## Worked problem: void size in a nitrogen-doped crystal

### Problem

A model of a nitrogen-doped silicon crystal has the diamond-cubic structure with an assumed lattice parameter $a$ = 0.54 nm. Before voids form, it holds an assumed vacancy concentration $C$ = 10¹⁴ cm⁻³, counted as a number per unit volume. On cooling, the vacancies gather into voids of number density $N$ = 10⁸ cm⁻³. The nitrogen content enters the model through this value of $N$. Adopt the following premises.

1. Condensation is complete: every vacancy ends in a void, and the voids receive no empty sites from any other source.
2. The lattice is rigid, so each vacancy adds the volume of one lattice site to its void.
3. The voids are equal regular octahedra bounded by $\{111\}$ planes and are treated as continuous geometrical bodies.
4. The voids do not overlap, and their centres are distributed with uniform mean density.

**(a)** Derive the edge length $L$ of a void in terms of $C$, $N$ and $a$.

**(b)** Find the number of vacancies per void, the void volume and $L$.

**(c)** Compare with a reference crystal that has the same $C$ and $a$ but an assumed void density $N_0$ = 10⁶ cm⁻³.

**(d)** An ideal $(001)$ plane cuts each crystal without altering the voids. How many voids does it open per unit area, and how many of the openings have a side longer than $s_0$ = 50 nm? At what void density do such openings disappear?

### Solution

**(a) Edge length.** The cubic cell of the diamond structure has 8 corner sites shared among eight cells, 6 face sites shared between two, and 4 interior sites. It therefore contains $1+3+4=8$ sites, and the volume per site is

$$\Omega=\frac{a^3}{8}.$$

Place the origin at the centre of a void, with the coordinate axes along the cube axes. The eight $\{111\}$ faces enclose the region $|x|+|y|+|z|\le b$, whose vertices lie on the axes at distance $b$ from the centre. An edge joins neighbouring vertices such as $(b,0,0)$ and $(0,b,0)$, so $L=\sqrt2\,b$. The section at height $z$ is a square with half-diagonal $b-|z|$ and side

$$s(z)=L-\sqrt2\,|z|,\qquad |z|\le \frac{L}{\sqrt2}. \tag{1}$$

Integrating the area of the sections gives the void volume:

$$V=2\int_0^{L/\sqrt2}\left(L-\sqrt2\,z\right)^2dz=\frac{\sqrt2}{3}L^3. \tag{2}$$

By premises 1 and 3, each void contains $n_v=C/N$ vacancies, and by premise 2 its volume is $V=n_v\Omega$. Equating this with Eq. (2),

$$\frac{\sqrt2}{3}L^3=\frac{C}{N}\,\frac{a^3}{8},$$

so that, under the stated premises,

$$\boxed{L=\left(\frac{3a^3C}{8\sqrt2\,N}\right)^{1/3}} \tag{3}$$

The ratio $C/N$ is a pure number, so $L$ has the unit of $a$.

**(b) The nitrogen-doped crystal.** The number of vacancies per void is

$n_v$ = (10¹⁴ cm⁻³)/(10⁸ cm⁻³) = 1.00 × 10⁶.

The volume per site is

$\Omega$ = (0.54 nm)³/8 = 0.01968 nm³,

and the void volume is

$V=n_v\Omega$ = 1.00 × 10⁶ × 0.01968 nm³ = 1.968 × 10⁴ nm³.

The edge length follows as

$L=\left(V\cdot\frac{3}{\sqrt2}\right)^{1/3}$ = ∛(4.175 × 10⁴ nm³) = **34.7 nm**.

**(c) The reference crystal.** At fixed $C$ and $a$, Eq. (3) gives $L\propto N^{-1/3}$. The edge $L_0$ in the reference crystal is therefore longer by the factor

$L_0/L=(N/N_0)^{1/3}$ = 4.64,

which gives $L_0$ = **161 nm**. The fraction of the crystal volume occupied by voids is

$f=NV=C\Omega$ = (10¹⁴ cm⁻³)(1.968 × 10⁻²³ cm³) = 1.97 × 10⁻⁹.

It is independent of $N$: the two crystals contain the same empty volume, divided among different numbers of voids.

**(d) Openings in a (001) plane.** By Eq. (1), a void whose centre lies at distance $|z|$ from the plane leaves a square opening with a side longer than $s_0$ if $|z|<(L-s_0)/\sqrt2$. Before the cut, the centres of these voids fill a slab of thickness $\sqrt2\,(L-s_0)$ that extends to both sides of the plane. By premise 4, the mean number of such openings per unit area is

$$\sigma(s_0)=\begin{cases}\sqrt2\,N\,(L-s_0), & L>s_0,\\ 0, & L\le s_0.\end{cases} \tag{4}$$

Setting $s_0=0$ counts all openings. For the nitrogen-doped crystal,

$\sigma(0)$ = √2 × (10⁸ cm⁻³)(3.47 × 10⁻⁶ cm) = 491 cm⁻².

Its edge length is below 50 nm, so none of these openings exceeds the threshold. For the reference crystal,

$\sigma(s_0)$ = √2 × (10⁶ cm⁻³)(1.11 × 10⁻⁵ cm) = 15.7 cm⁻².

| Quantity | Nitrogen-doped | Reference |
|---|---|---|
| Void density (cm⁻³) | 10⁸ | 10⁶ |
| Vacancies per void | 1.00 × 10⁶ | 1.00 × 10⁸ |
| Edge length (nm) | 34.7 | 161 |
| All openings (cm⁻²) | 491 | 22.8 |
| Openings with side above $s_0$ (cm⁻²) | 0 | 15.7 |

Since $\sigma(0)=\sqrt2\,NL\propto N^{2/3}$ at fixed $C$, the nitrogen-doped model crystal has 21.5 times as many openings in total as the reference crystal.

Openings with a side longer than $s_0$ disappear when $L\le s_0$. By Eq. (3), this condition is

$$N\ge N^*=\frac{3a^3C}{8\sqrt2\,s_0^3}. \tag{5}$$

With the data of the problem,

$N^*=\frac{3}{8\sqrt2}$ × (10¹⁴ cm⁻³) × (0.54 nm / 50 nm)³ = **3.34 × 10⁷ cm⁻³**.

The void density of the nitrogen-doped model crystal is 2.99 times this value, whereas that of the reference crystal lies below it.

The plot below shows $\sigma(s_0)$ from Eq. (4) and one tenth of the total $\sigma(0)$ against the void density, at fixed $C$ = 10¹⁴ cm⁻³, $a$ = 0.54 nm and $s_0$ = 50 nm. The total grows steadily as $N^{2/3}$, whereas the number of openings with a side longer than $s_0$ passes through a maximum near $N$ = 9.9 × 10⁶ cm⁻³ and falls to zero at $N^*$. The nitrogen-doped crystal lies beyond this point, so it has more openings than the reference crystal but no large ones.

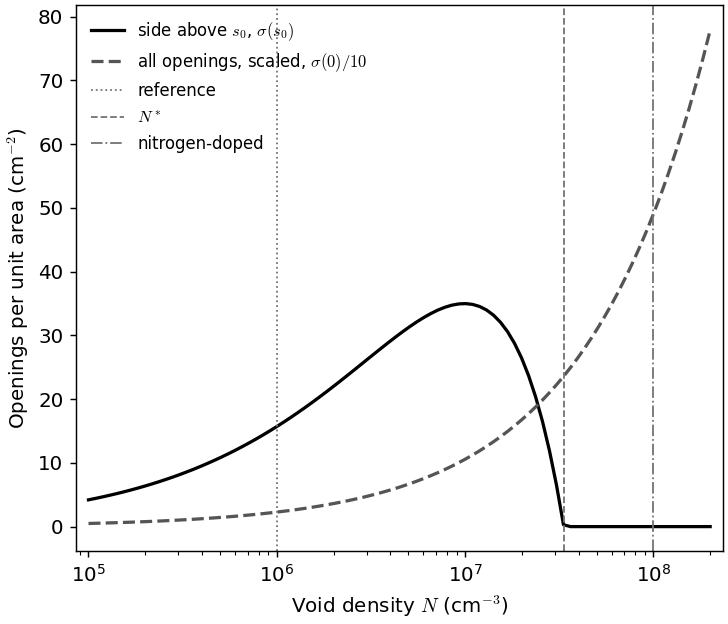

